\section{Monomer activity of formic acid vapour over copper pads}

\subsection{System, conventions and result}

A reduction chamber at 150~$^\circ$C holds copper pads covered with cuprous oxide. The vapour contains formic acid monomers at partial pressure $p_1$ and dimers at partial pressure $p_2$. The total acid vapour pressure is
\begin{equation}
P=p_1+p_2 ,
\label{eq:total}
\end{equation}
where a dimer counts as one gas particle. The pressure of an inert carrier gas is not part of $P$. The dimerisation constant is
\begin{equation}
K=\frac{p_2}{p_1^2}
\label{eq:K}
\end{equation}
at equilibrium. It has the unit of an inverse pressure and depends on temperature.

The pad reaction is taken as
\begin{equation}
\mathrm{Cu_2O+HCOOH\longrightarrow 2\,Cu+H_2O+CO_2},
\end{equation}
with monomers as the reacting species. The amount of oxide reduced per area and time is
\begin{equation}
r=k\,p_1 ,
\label{eq:rate}
\end{equation}
where $k$ does not depend on $P$. With the abbreviation
\begin{equation}
s=\sqrt{1+4KP},
\end{equation}
the result to be derived is
\begin{equation}
p_1=\frac{s-1}{2K},
\qquad
r\to kP\ \ (KP\to0),
\qquad
r\to k\sqrt{P/K}\ \ (KP\to\infty).
\label{eq:result}
\end{equation}
The arrows mean that the ratio of the two sides tends to one.

\subsection{First derivation: balance of exchange rates}

Two monomers associate at a rate $m k_{\mathrm a}p_1^2$, and dimers dissociate at a rate $m k_{\mathrm d}p_2$. The common factor $m>0$ describes the collision partners that carry energy away or supply it. The net rate of dimer formation vanishes when
\begin{equation}
m k_{\mathrm a}p_1^2=m k_{\mathrm d}p_2 .
\end{equation}
The factor $m$ cancels, so that
\begin{equation}
p_2=Kp_1^2,\qquad K=\frac{k_{\mathrm a}}{k_{\mathrm d}} .
\end{equation}
Insertion into Eq.~\eqref{eq:total} gives
\begin{equation}
Kp_1^2+p_1=P .
\label{eq:quadratic}
\end{equation}
Completing the square gives
\begin{equation}
(2Kp_1+1)^2=1+4KP=s^2 .
\end{equation}
Since $p_1\ge0$, the bracket is positive and equals $+s$. Hence
\begin{equation}
p_1=\frac{s-1}{2K}.
\label{eq:first}
\end{equation}

The two limits of the rate follow from this root. Multiplying numerator and denominator by $s+1$, and using the definition of $s$, gives
\begin{equation}
\frac{r}{kP}=\frac{p_1}{P}=\frac{2}{1+s}.
\label{eq:ratio}
\end{equation}
As $KP\to0$, $s\to1$ and this ratio tends to one. For the opposite limit, Eq.~\eqref{eq:first} is divided by $\sqrt{P/K}$:
\begin{equation}
\frac{r}{k\sqrt{P/K}}
=\frac{s-1}{2\sqrt{KP}}
=\sqrt{1+\frac{1}{4KP}}-\frac{1}{2\sqrt{KP}} .
\end{equation}
The right-hand side tends to one as $KP\to\infty$. This completes the first derivation of Eq.~\eqref{eq:result}.

\subsection{Second derivation: minimum of the Gibbs energy}

This derivation starts from a closed amount of acid vapour at fixed temperature $T$ and pressure $P$. It uses no rate law for association or dissociation. Let $n_0$ be the amount of HCOOH formula units, and let $\xi$ be the fraction of them bound in dimers. Then
\begin{equation}
n_1=n_0(1-\xi),\qquad n_2=\frac{n_0\xi}{2},\qquad
n_1+n_2=n_0\left(1-\frac{\xi}{2}\right),
\end{equation}
and the mole fractions are
\begin{equation}
x_1=\frac{1-\xi}{1-\xi/2},\qquad
x_2=\frac{\xi/2}{1-\xi/2}.
\end{equation}

For an ideal gas mixture with standard pressure $p^\circ$, the chemical potentials and the Gibbs energy are
\begin{equation}
\mu_i=\mu_i^\circ+RT\ln\frac{x_iP}{p^\circ},
\qquad G=n_1\mu_1+n_2\mu_2 .
\end{equation}
When $\xi$ changes, the logarithms contribute
\begin{equation}
RT\sum_i n_i\frac{1}{x_i}\frac{dx_i}{d\xi}
=RT(n_1+n_2)\frac{d}{d\xi}(x_1+x_2)=0 .
\end{equation}
The derivative of $G$ is therefore
\begin{equation}
\frac{dG}{d\xi}=\frac{n_0}{2}(\mu_2-2\mu_1)
=\frac{n_0RT}{2}\ln\frac{x_2}{KP\,x_1^2},
\label{eq:slope}
\end{equation}
where
\begin{equation}
K=\frac{1}{p^\circ}\exp\left(-\frac{\Delta G^\circ}{RT}\right),
\qquad \Delta G^\circ=\mu_2^\circ-2\mu_1^\circ .
\label{eq:dG}
\end{equation}
At a zero of the slope, $x_2P=K(x_1P)^2$. This $K$ is thus the quantity defined in Eq.~\eqref{eq:K}.

Let $y=1-\xi$ be the fraction of formula units present as monomers. The mole fractions give
\begin{equation}
\frac{x_2}{x_1^2}=\frac{\xi(2-\xi)}{4(1-\xi)^2}
=\frac{1-y^2}{4y^2}=\frac{1}{4y^2}-\frac14 .
\end{equation}
This expression rises steadily from zero to infinity as $\xi$ runs from 0 to 1. The slope in Eq.~\eqref{eq:slope} consequently changes sign once, from negative to positive, and its zero is the minimum of $G$. There
\begin{equation}
\frac{1-y^2}{4y^2}=KP
\quad\Longrightarrow\quad
y=\frac{1}{\sqrt{1+4KP}} .
\label{eq:y}
\end{equation}
The monomer pressure is $x_1P$. Since $1-\xi/2=(1+y)/2$,
\begin{equation}
p_1=\frac{2yP}{1+y}
=\frac{2y}{1+y}\,\frac{1-y^2}{4Ky^2}
=\frac{1-y}{2Ky}
=\frac{\sqrt{1+4KP}-1}{2K}.
\label{eq:second}
\end{equation}

The minimum also identifies the activity. There $\mu_2=2\mu_1$, and hence
\begin{equation}
G_{\min}=(n_1+2n_2)\mu_1=n_0\mu_1 .
\end{equation}
The chemical potential per mole of formula units is $\mu_1$. Relative to the ideal monomer gas at $p^\circ$, the acid has the activity
\begin{equation}
a=\frac{p_1}{p^\circ}=\varphi\,\frac{P}{p^\circ},
\qquad \varphi=\frac{2y}{1+y}.
\end{equation}
The factor $\varphi$ is the dimer correction to the activity $P/p^\circ$ of a vapour made of monomers alone.

The pressure dependence of the rate follows from the local order $\nu=d\ln r/d\ln P$ at fixed temperature. Equations~\eqref{eq:second} and~\eqref{eq:y} give
\begin{equation}
\frac{d\ln p_1}{dy}=-\frac{1}{y(1-y)},\qquad
\frac{d\ln P}{dy}=-\frac{2}{y(1-y^2)} .
\end{equation}
Their quotient is
\begin{equation}
\nu=\frac{1+y}{2}=\frac12\left(1+\frac{1}{\sqrt{1+4KP}}\right).
\label{eq:order}
\end{equation}
The order falls continuously from 1 at $KP\to0$ to $1/2$ at $KP\to\infty$. The prefactors follow from Eq.~\eqref{eq:second}: $p_1/P=2y/(1+y)\to1$ as $y\to1$, while
\begin{equation}
\frac{p_1}{\sqrt{P/K}}=\sqrt{\frac{1-y}{1+y}}\to1
\qquad (y\to0).
\end{equation}
This completes the second derivation of Eq.~\eqref{eq:result}.

\subsection{Values for a model chamber}

The model vapour has an assumed dimerisation constant $K=$ 0.004~kPa$^{-1}$ at 150~$^\circ$C. With $p^\circ=$ 100~kPa, Eq.~\eqref{eq:dG} gives $\Delta G^\circ=$ 3.22~kJ/mol of dimers. The table lists two chosen acid pressures and the pressure at which $s=2$ and the order is midway between its limits. All derived values belong to this model.

\begin{center}
\begin{tabular}{cccc}
\hline
$P$ (kPa) & $p_1$ (kPa) & $\varphi=p_1/P$ & $\nu$ \\
\hline
5 & 4.90 & 0.981 & 0.981 \\
50 & 42.7 & 0.854 & 0.873 \\
187.5 & 125 & 0.667 & 0.750 \\
\hline
\end{tabular}
\end{center}

Raising $P$ from 5 to 50~kPa multiplies the reduction rate by 8.71. Proportionality to $P$ would give a factor of 10, and proportionality to $\sqrt P$ a factor of 3.16. The model's factor lies closer to the former, and the local order at 50~kPa is closer to 1 than to $1/2$. The square-root law therefore does not describe this pressure step.

The scaled monomer pressure $Kp_1$, which is proportional to the rate at fixed temperature, is plotted against $KP$ together with its two limits; the vertical lines mark 5 and 50~kPa for $K=$ 0.004~kPa$^{-1}$. The full result leaves the linear limit gradually and approaches the square-root limit only well beyond $KP=1$, where the two limits cross. Both marked pressures lie below this crossing, where the curve is closer to the linear limit.

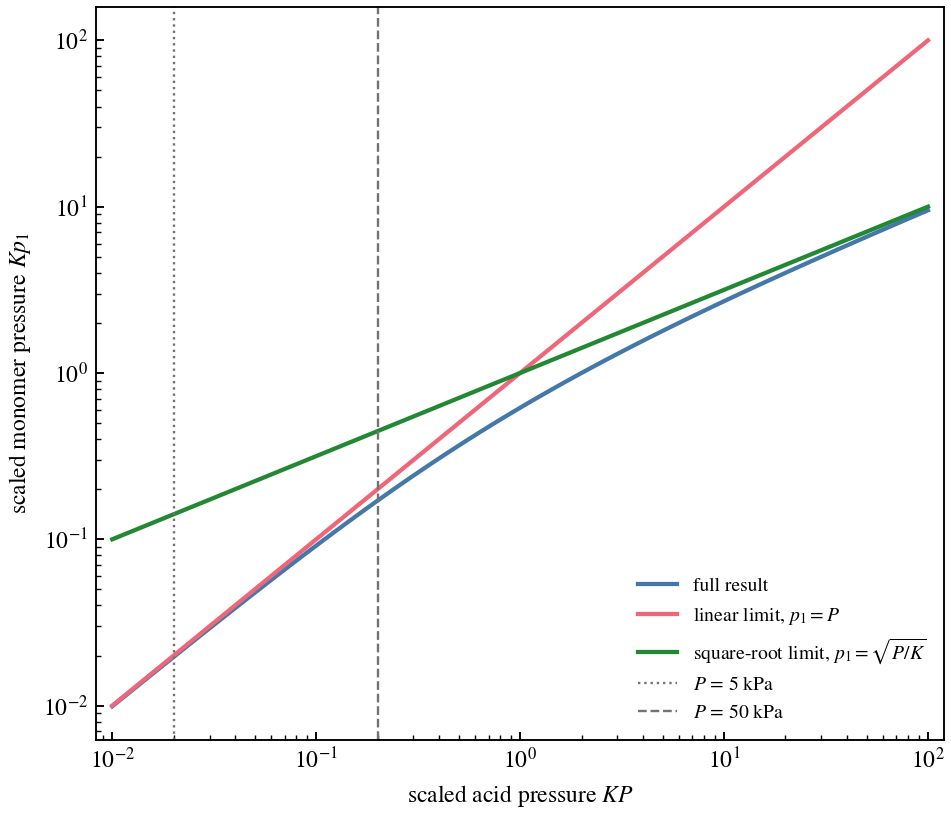

For an oxide amount $\sigma$ per area and constant $k$ and $P$, the reduction time is
\begin{equation}
t=\frac{\sigma}{kp_1}=\frac{\sigma}{kP}\,\frac{1+s}{2}.
\end{equation}
At 50~kPa, dimerisation lengthens it by a factor of 1.17 relative to a vapour of monomers at the same $P$.

A vapour supply specified by its content of formula units fixes a different pressure variable. The formal pressure is $P_{\mathrm f}=p_1+2p_2$, the pressure those units would exert as monomers at the same volume and temperature. Then $2Kp_1^2+p_1=P_{\mathrm f}$, and completing the square gives
\begin{equation}
p_1=\frac{\sqrt{1+8KP_{\mathrm f}}-1}{4K}.
\end{equation}
For $P_{\mathrm f}=$ 50~kPa the monomer pressure is 38.3~kPa, compared with 42.7~kPa when the same number denotes $P$.

\subsection{What each route assumes}

\paragraph{Premises of both routes.}
The acid vapour consists of monomers and dimers, without larger clusters or bound complexes with water or the carrier gas. The partial pressures add as in an ideal gas. Temperature is uniform, and the vapour at the pad has the equilibrium composition of the chamber. Consumption at the pad does not disturb that composition. The rate statements further require Eq.~\eqref{eq:rate}: monomers react in first order, dimers do not react directly, and neither surface coverage nor products change $k$ as $P$ varies.

\paragraph{Exchange-rate route.}
Association is second order in monomers and dissociation is first order in dimers. Both rates contain the same collision factor $m$, and their coefficients depend on temperature but not on $P$. The net exchange rate is zero. No expression for the Gibbs energy is needed; $K$ enters as a ratio of rate coefficients.

\paragraph{Gibbs-energy route.}
The two species form an ideal gas mixture with standard chemical potentials that depend on temperature alone. The closed acid vapour reaches its minimum of $G$ at fixed $T$ and $P$. No association mechanism is needed; $K$ enters through $\Delta G^\circ$. An inert ideal carrier gas leaves each $\mu_i$ a function of $T$ and $p_i$, so the condition $\mu_2=2\mu_1$ gives the same acid composition at the same acid pressure $P$.